# Logarithmic penetration into a graded SiGe interface

**Result.** A flat etch front enters a layer of Si$_{1-y}$Ge$_y$ whose germanium fraction falls linearly with depth, $y(z)=y_0-gz$. The etch rate depends on the local fraction as $e^{cy}$ and equals $R_0$ at $y_0$. The front, which starts at $z=0$ at $t=0$, then lies at

$$z(t)=\frac{1}{cg}\ln\left(1+cgR_0t\right),\qquad 0\le t\le t_L=\frac{e^{cy_0}-1}{cgR_0}.$$

At $t_L$ the front reaches the depth $L=y_0/g$, where $y=0$. From there it moves through silicon at the constant rate $R_0e^{-cy_0}$.

**Premises.** Neutral fluorine from a remote plasma etches the surface at constant temperature and constant flux, without ion bombardment. The front stays flat and moves along $+z$, from the germanium-rich side towards silicon. Its speed depends on the composition at the front alone. Depth and composition are continuous variables, with $z$ the laterally averaged depth.

**Symbols.** The fraction $y$ is atomic, and $c$, $g$, $y_0$ and $R_0$ are positive. Three abbreviations are used throughout:

- $\kappa=cg$, an inverse length;
- $S=e^{cy_0}$, the ratio of the rate at $y_0$ to the rate in silicon, so that $S>1$;
- $R_{\mathrm{Si}}=R_0/S$, the rate in silicon.

Since $L=y_0/g$, they obey $\kappa L=cy_0=\ln S$.

## Problem 1. The rate as a function of depth

Find the speed of the front at depth $z$ inside the grade, and the distance over which it falls by a factor $e$.

### Solution

**Statement.** The speed is $R(z)=R_0e^{-\kappa z}$, and it falls by a factor $e$ over the distance $1/\kappa$.

**Proof.** The exponential dependence on composition, fixed by its value at $y_0$, reads

$$R(y)=R_0\,e^{c(y-y_0)}.$$

The linear grade gives $y-y_0=-gz$. Substitution yields $R(z)=R_0e^{-cgz}=R_0e^{-\kappa z}$. An advance by $1/\kappa$ lowers the exponent by 1, which divides the speed by $e$. At $z=L$ the speed is $R_0e^{-\ln S}=R_0/S=R_{\mathrm{Si}}$, so it joins the silicon rate without a jump. ∎

## Problem 2. The penetration law

Derive the depth $z(t)$ and the speed $v(t)$ while the front is inside the grade. Recover the case of uniform composition.

### Solution

**Statement.**

$$z(t)=\frac{1}{\kappa}\ln(1+\kappa R_0t),\qquad v(t)=\frac{R_0}{1+\kappa R_0t}.$$

For $\kappa\to0$ at fixed $t$, the depth becomes $R_0t$.

**Proof.** The front obeys $dz/dt=R_0e^{-\kappa z}$. Separating the variables and integrating from the start gives the time needed to reach depth $z$:

$$t(z)=\int_0^z\frac{e^{\kappa x}}{R_0}\,dx=\frac{e^{\kappa z}-1}{\kappa R_0}.$$

Hence $e^{\kappa z}=1+\kappa R_0t$, and the logarithm gives the stated depth. The speed follows by inserting this exponential into $R_0e^{-\kappa z}$.

For the uniform case, the expansion $\ln(1+u)=u-u^2/2+\dots$ with $u=\kappa R_0t$ gives

$$z=R_0t-\tfrac12\kappa R_0^2t^2+\dots,$$

which tends to $R_0t$ as $\kappa\to0$. The second term shows that the grade slows the front from the start. ∎

## Problem 3. Crossing the grade

Find the time $t_L$ at which the front reaches silicon, the ratio of the times spent in the two halves of the grade, and the depth for $t>t_L$.

### Solution

**Statement.** The crossing time is

$$t_L=\frac{S-1}{\kappa R_0}=\frac{L}{R_0}\,\frac{S-1}{\ln S}.$$

The second half of the grade takes $\sqrt S$ times as long as the first. After the crossing,

$$z(t)=L+R_{\mathrm{Si}}(t-t_L),\qquad t\ge t_L.$$

**Proof.** Setting $z=L$ in $t(z)$ and using $e^{\kappa L}=S$ gives the first form of $t_L$. The second form follows from $\kappa=\ln S/L$.

The time spent between two depths is the integral of $e^{\kappa x}/R_0$ between them. For the second half, put $x=x'+L/2$:

$$\int_{L/2}^{L}\frac{e^{\kappa x}}{R_0}\,dx=e^{\kappa L/2}\int_0^{L/2}\frac{e^{\kappa x'}}{R_0}\,dx'.$$

The prefactor is $e^{\kappa L/2}=\sqrt S$.

Beyond $L$ the fraction stays at zero, so the speed stays at $R_{\mathrm{Si}}$. Integration from the point $(t_L,L)$ gives the straight line. The logarithm must not be continued past $t_L$: it would assign the speed $R_0e^{-\kappa z}$, which is below $R_{\mathrm{Si}}$ for $z>L$, and would therefore give too small a depth. ∎

## Problem 4. The equivalent sharp interface

Replace the grade by a sharp step: the fraction is $y_0$ down to a depth $a$ and zero below it. Choose $a$ between 0 and $L$ so that the front reaches $L$ at the same time $t_L$. Find $a$ and show that it lies in the deeper half of the grade.

### Solution

**Statement.**

$$a=L\left(\frac{S}{S-1}-\frac{1}{\ln S}\right),\qquad \frac L2<a<L.$$

**Proof.** In the stepped layer the front covers $a$ at the rate $R_0$ and $L-a$ at the rate $R_0/S$. Equal crossing times require

$$\frac{a}{R_0}+\frac{(L-a)S}{R_0}=\frac{L}{R_0}\,\frac{S-1}{\ln S}.$$

Multiplication by $R_0$ and collection of the terms in $a$ give

$$a(S-1)=LS-L\,\frac{S-1}{\ln S}.$$

Division by $S-1$ gives the stated depth.

For the lower bound, put $u=\tfrac12\ln S>0$. The identity $S/(S-1)=\tfrac12+\tfrac12\coth u$ turns the result into

$$\frac aL=\frac12+\frac12\left(\coth u-\frac1u\right).$$

Because $\tanh u<u$ for $u>0$, the bracket is positive and $a>L/2$. For the upper bound, $\ln S<S-1$ gives $1/(S-1)<1/\ln S$. Therefore

$$\frac aL=1+\frac1{S-1}-\frac1{\ln S}<1.$$

In the limit $S\to1$ the step lies at $L/2$, and for $S\to\infty$ it approaches $L$. After $t_L$ both fronts are at the same depth and move at the same rate $R_{\mathrm{Si}}$. The graded and the stepped layer then have identical depth records. ∎

## Problem 5. How the grade compresses a spread in rate

Two places on a wafer have the same grade and the same $c$, but different fluorine fluxes. Their starting rates are $R_0$ and $rR_0$, with $0<r<1$. Find the depth difference when the faster front reaches silicon, and compare it with the difference after the same time in a uniform layer of fraction $y_0$.

### Solution

**Statement.** The difference in the grade is

$$\Delta=\frac1\kappa\ln\frac{S}{1+r(S-1)},$$

and it is the largest difference up to that moment. The uniform layer gives the larger value

$$\Delta_{\mathrm u}=\frac{(1-r)(S-1)}{\kappa}.$$

**Proof.** Both places follow the penetration law until the faster front reaches $L$ at $t_L=(S-1)/(\kappa R_0)$. At that time the slower front lies at $\ln[1+r(S-1)]/\kappa$. Subtracting this from $L=\ln S/\kappa$ gives $\Delta$.

The rate of change of the difference at an earlier time is

$$\frac{R_0}{1+\kappa R_0t}-\frac{rR_0}{1+\kappa rR_0t}=\frac{(1-r)R_0}{(1+\kappa R_0t)(1+\kappa rR_0t)}>0.$$

The difference therefore grows throughout the interval and is largest at its end.

In the uniform layer the difference is $(1-r)R_0t_L$, which equals $\Delta_{\mathrm u}$. For the comparison, write

$$\frac{S}{1+r(S-1)}=1+\frac{(1-r)(S-1)}{1+r(S-1)}.$$

Since $\ln(1+w)<w$ for $w>0$,

$$\Delta<\frac1\kappa\,\frac{(1-r)(S-1)}{1+r(S-1)}<\Delta_{\mathrm u}.$$

The faster front is the first to meet slower-etching material, and this reduces its lead. ∎

## Problem 6. A grade to silicon in remote fluorine

A Si$_{1-y}$Ge$_y$ layer with $y_0=0.3$ is graded linearly to silicon over $L=2$ nm. The model takes an assumed composition coefficient $c=10$ and an assumed starting rate $R_0=0.3$ nm/s. Find the crossing time, the course of the front, its depth after 60 s and the equivalent sharp interface. Find also the depth spread for a second place whose starting rate is lower by the assumed factor $r=0.9$.

### Solution

**Statement.** The front crosses the grade in 42.4 s and lies at 2.26 nm after 60 s. The equivalent sharp interface is at 1.44 nm. When the faster front reaches silicon, the two places differ in depth by 0.0666 nm. These values belong to the model with its assumed $c$, $R_0$ and $r$.

**Calculation.** The gradient is $g=y_0/L=0.150$ nm$^{-1}$, so $\kappa=cg=1.50$ nm$^{-1}$. The speed falls by a factor $e$ over $1/\kappa=0.667$ nm. The rate ratio is $S=e^{cy_0}=20.1$, and the silicon rate is $R_{\mathrm{Si}}=R_0/S=0.0149$ nm/s.

Problem 3 gives

$$t_L=\frac{S-1}{\kappa R_0}=42.4\ \text{s}.$$

A uniform layer of fraction $y_0$ and the same thickness would take $L/R_0=6.67$ s. The second half of the grade takes $\sqrt S=4.48$ times as long as the first.

The penetration law of Problem 2 supplies the course of the front. All four times in the table are shorter than $t_L$.

| Time (s) | Depth (nm) | Ge fraction at front | Speed (nm/s) |
|---|---|---|---|
| 5 | 0.786 | 0.182 | 0.0923 |
| 10 | 1.14 | 0.130 | 0.0545 |
| 20 | 1.54 | 0.0697 | 0.0300 |
| 40 | 1.96 | 0.00556 | 0.0158 |

The time 60 s exceeds $t_L$, so the straight line of Problem 3 applies:

$$z=L+R_{\mathrm{Si}}(t-t_L)=2.26\ \text{nm}.$$

The logarithm continued to this time would give 2.22 nm, which is too small, as Problem 3 requires.

Problem 4 places the equivalent sharp interface at $a=1.44$ nm, or $a/L=0.719$. This is deeper than the middle of the grade.

The graded layer and its equivalent sharp step are compared through the front depth as a function of time, with $y_0=0.3$, $L=2$ nm, $c=10$ and $R_0=0.3$ nm/s held fixed. The front in the stepped layer runs ahead at first and slows abruptly at $a$, whereas the front in the grade slows gradually. The two curves meet at $t_L=42.4$ s and coincide from there on.

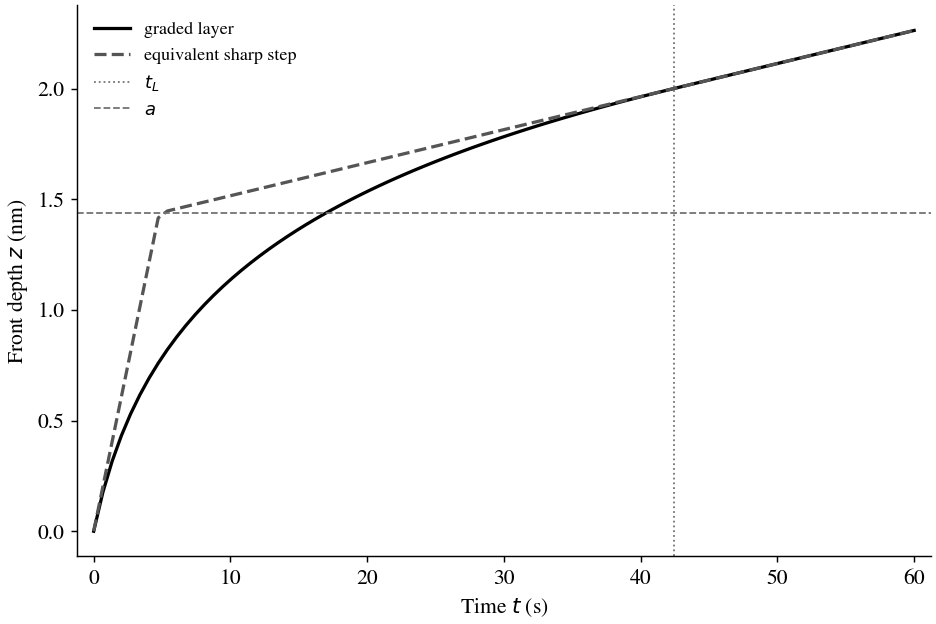

For the two places with different flux, Problem 5 gives $\Delta=0.0666$ nm at $t_L$. In a uniform layer of fraction $y_0$, thick enough to contain both fronts, the same rates and the same time give $\Delta_{\mathrm u}=1.27$ nm. The grade thus reduces the spread by a factor of 19.1. ∎